# Field anisotropy in a confocal elliptical memory cell

I model a gate-all-around cell as two long conducting cylinders of elliptical cross-section. The inner one, with semi-axes $a_1>b_1$, is the channel; the outer one, with semi-axes $a_2>b_2$, is the gate. The ellipses share their centre, their axis directions and their foci:

$$a_1^2-b_1^2=a_2^2-b_2^2=f^2 .$$

Between them lies one dielectric of uniform permittivity $\varepsilon$, free of charge. The channel is at potential 0 and the gate at $V>0$. Nothing varies along the cylinder axis, and $C'$ is capacitance per unit length. "Tips" are the ends of the long axis of the inner ellipse, and "flat sides" are the ends of its short axis.

## Problem 1. Coordinates that fit both electrodes

**Find coordinates in which each electrode is a line of constant coordinate, and write the Laplacian in them.**

**Solution.** I set $x+iy=f\cosh(u+iv)$, which separates into

$$x=f\cosh u\cos v,\qquad y=f\sinh u\sin v .$$

A line of constant $u>0$ is an ellipse with $a=f\cosh u$ and $b=f\sinh u$. Since $a^2-b^2=f^2$ for every $u$, both electrodes belong to this family. Adding the semi-axes gives

$$a+b=f e^{u}\quad\Rightarrow\quad u=\ln\frac{a+b}{f}.$$

The map is analytic, so the $u$ and $v$ directions are orthogonal and share one scale factor $h$:

$$dx^2+dy^2=h^2(du^2+dv^2).$$

Differentiating with respect to $u$, I get

$$h^2=f^2(\sinh^2u\cos^2v+\cosh^2u\sin^2v)=b^2\cos^2v+a^2\sin^2v .$$

This is positive throughout the dielectric, because $b\ge b_1>0$ there. The Laplacian is therefore

$$\nabla^2\Phi=\frac{1}{h^2}\left(\frac{\partial^2\Phi}{\partial u^2}+\frac{\partial^2\Phi}{\partial v^2}\right).$$

The parameter $v$ differs from the polar angle $\theta$: on an ellipse, $\tan\theta=(b/a)\tan v$. The two agree at the tip, $v=0$, and at the flat side, $v=\pi/2$.

## Problem 2. Potential and capacitance

**Find the potential between the electrodes and the capacitance per unit length.**

**Solution.** The boundary values depend on $u$ alone, so I try $\Phi(u)$. Laplace's equation reduces to $\Phi''(u)=0$, and the boundary values fix

$$\Phi=V\,\frac{u-u_1}{\Delta u},\qquad \Delta u=u_2-u_1=\ln\frac{a_2+b_2}{a_1+b_1}.$$

The difference of two solutions is harmonic and zero on both electrodes. By the maximum principle it vanishes, so this solution is unique.

A step $du$ has length $h\,du$, which gives the field magnitude

$$|\mathbf E|=\frac{1}{h}\frac{d\Phi}{du}=\frac{V}{h\,\Delta u}.$$

The field points from gate to channel. A surface element per unit length is $h\,dv$, so $h$ cancels in Gauss's law. The magnitude of the charge per unit length on either electrode is

$$Q'=\varepsilon\int_0^{2\pi}\frac{V}{h\,\Delta u}\,h\,dv=\frac{2\pi\varepsilon V}{\Delta u}.$$

Dividing by $V$, I obtain

$$\boxed{C'=\frac{2\pi\varepsilon}{\ln\dfrac{a_2+b_2}{a_1+b_1}}}$$

This is the capacitance of a circular coaxial cell with radii $R_i=(a_i+b_i)/2$. I use that circular cell as a reference in Problem 5.

## Problem 3. Field around the channel

**Find where the field on the inner surface is largest and smallest, and the ratio of these two values.**

**Solution.** I put the inner semi-axes into $h$:

$$E_1(v)=\frac{V}{\Delta u\,\sqrt{b_1^2\cos^2v+a_1^2\sin^2v}} .$$

The expression under the root equals $b_1^2+f^2\sin^2v$. It rises steadily from $v=0$ to $v=\pi/2$, so the field falls steadily from tip to flat side. Its extremes are

$$E_{\rm tip}=\frac{V}{b_1\Delta u},\qquad E_{\rm flat}=\frac{V}{a_1\Delta u},$$

and hence

$$\boxed{\frac{E_{\rm tip}}{E_{\rm flat}}=\frac{a_1}{b_1}}$$

Voltage, permittivity and gate size cancel. Within the confocal family, the inner axis ratio alone sets the contrast.

## Problem 4. How much of the contrast comes from thickness?

**Compare the dielectric thickness along the two axes. Does the estimate "voltage divided by thickness" reproduce the field ratio?**

**Solution.** The thicknesses are $t_{\rm tip}=a_2-a_1$ and $t_{\rm flat}=b_2-b_1$. Confocality gives $a_2^2-a_1^2=b_2^2-b_1^2$. I factor both sides:

$$\frac{t_{\rm tip}}{t_{\rm flat}}=\frac{b_1+b_2}{a_1+a_2}<1 .$$

The dielectric is thinner at the tips. The mean fields along the two axes are $V/t_{\rm tip}$ and $V/t_{\rm flat}$, with ratio

$$\rho=\frac{t_{\rm flat}}{t_{\rm tip}}=\frac{a_1+a_2}{b_1+b_2}.$$

For a confocal ellipse $a/b=\sqrt{1+f^2/b^2}$, which decreases as $b$ grows. Therefore $a_2/b_2<a_1/b_1$. The fraction $\rho$, formed by adding numerators and denominators, lies between these two:

$$\frac{a_2}{b_2}<\rho<\frac{a_1}{b_1}.$$

The thickness estimate thus falls short of the surface-field ratio. The remainder, a factor $(a_1/b_1)/\rho$, comes from the stronger concentration of the field toward the channel along the long axis.

## Problem 5. The etch-distorted hole

**An etch-distorted hole leaves a channel surface with axis ratio $r=a_1/b_1=$ 1.2. Find the field contrast, the shift of each extreme from the circular reference, and the resulting contrast in tunnelling injection.**

**Solution.** Problem 3 gives the field contrast directly:

$$\frac{E_{\rm tip}}{E_{\rm flat}}=r,$$

which is 1.20.

For absolute values I use a model cell with assumed short semi-axes $b_1=$ 30 nm and $b_2=$ 45 nm, an assumed relative permittivity of 5 and an assumed gate voltage of 12 V. The gate is taken as confocal with the channel. The long semi-axes follow as

- $a_1=rb_1$, or 36 nm;
- $a_2=\sqrt{b_2^2+a_1^2-b_1^2}$, or 49.2 nm.

The formulas of Problems 2 to 4 then give:

| Quantity | Model value |
|---|---|
| $\Delta u$ | 0.356 |
| $C'$ | 7.82 × 10⁻¹⁰ F/m |
| $t_{\rm tip}$ | 13.2 nm |
| $t_{\rm flat}$ | 15 nm |
| Thickness estimate $\rho$ | 1.14 |
| $E_{\rm tip}$ | 1.12 V/nm |
| $E_{\rm flat}$ | 0.937 V/nm |

**Circular reference.** The circular cell with $R_i=(a_i+b_i)/2$ has the same $C'$ and, at the same voltage, the inner field $E_0=V/(R_1\Delta u)$. Relative to it,

$$\frac{E_{\rm tip}}{E_0}=\frac{1+r}{2},\qquad \frac{E_{\rm flat}}{E_0}=\frac{1+1/r}{2}.$$

These factors are 1.10 and 0.917. The distortion raises the field at the tips and lowers it at the flat sides, while the capacitance of the two cells is identical.

**Injection.** With the gate positive, electrons enter the dielectric from the channel. I assume that the local current density follows the Fowler–Nordheim form

$$J=A E^2e^{-B/E},$$

with $E$ the inner-surface field and with the same $A$ and $B$ all around the channel. Since $1/E_{\rm flat}=r/E_{\rm tip}$,

$$\frac{J_{\rm tip}}{J_{\rm flat}}=r^2\exp\!\left[(r-1)\frac{B}{E_{\rm tip}}\right].$$

For an assumed $B=$ 25 V/nm, this ratio is 123. The prefactor $r^2$ contributes 1.44, and the exponential contributes 85.4.

The injection contrast climbs far more steeply than the field contrast as the channel surface departs from a circle. Both are plotted on a logarithmic scale against the axis ratio $r$, with $b_1=$ 30 nm, $b_2=$ 45 nm, $V=$ 12 V and $B=$ 25 V/nm held fixed and the gate kept confocal with the channel. The vertical line marks the hole treated here, $r=$ 1.2.

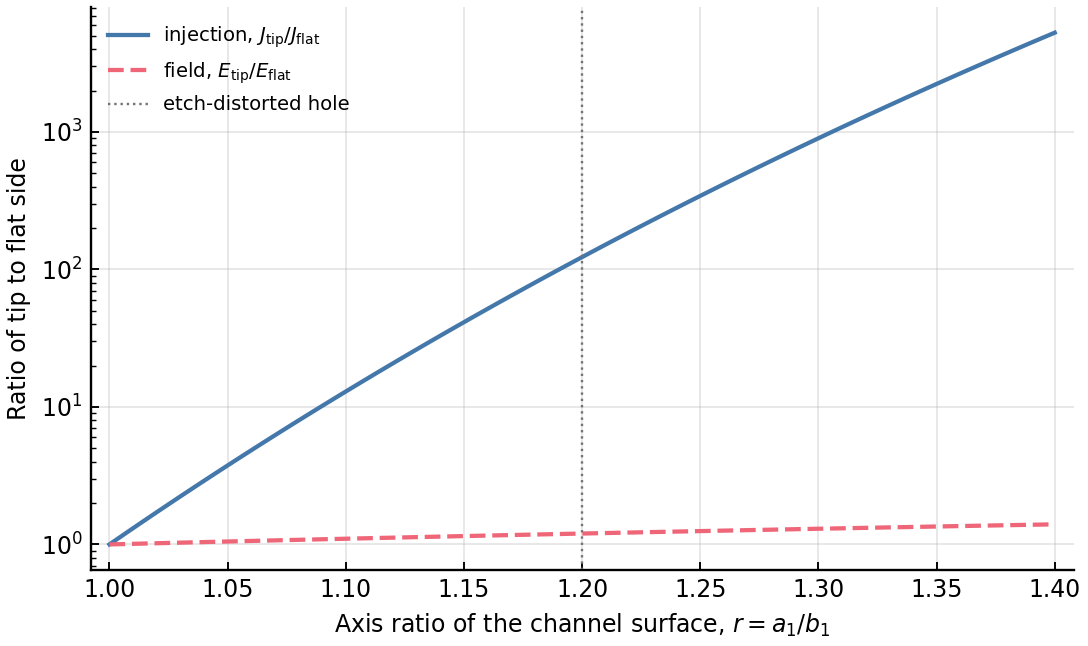

The field contrast follows from the axis ratio and confocality. The injection contrast also depends on the assumed voltage, dimensions and $B$. In this model, programming of the uncharged cell starts with its highest current density at the two tips.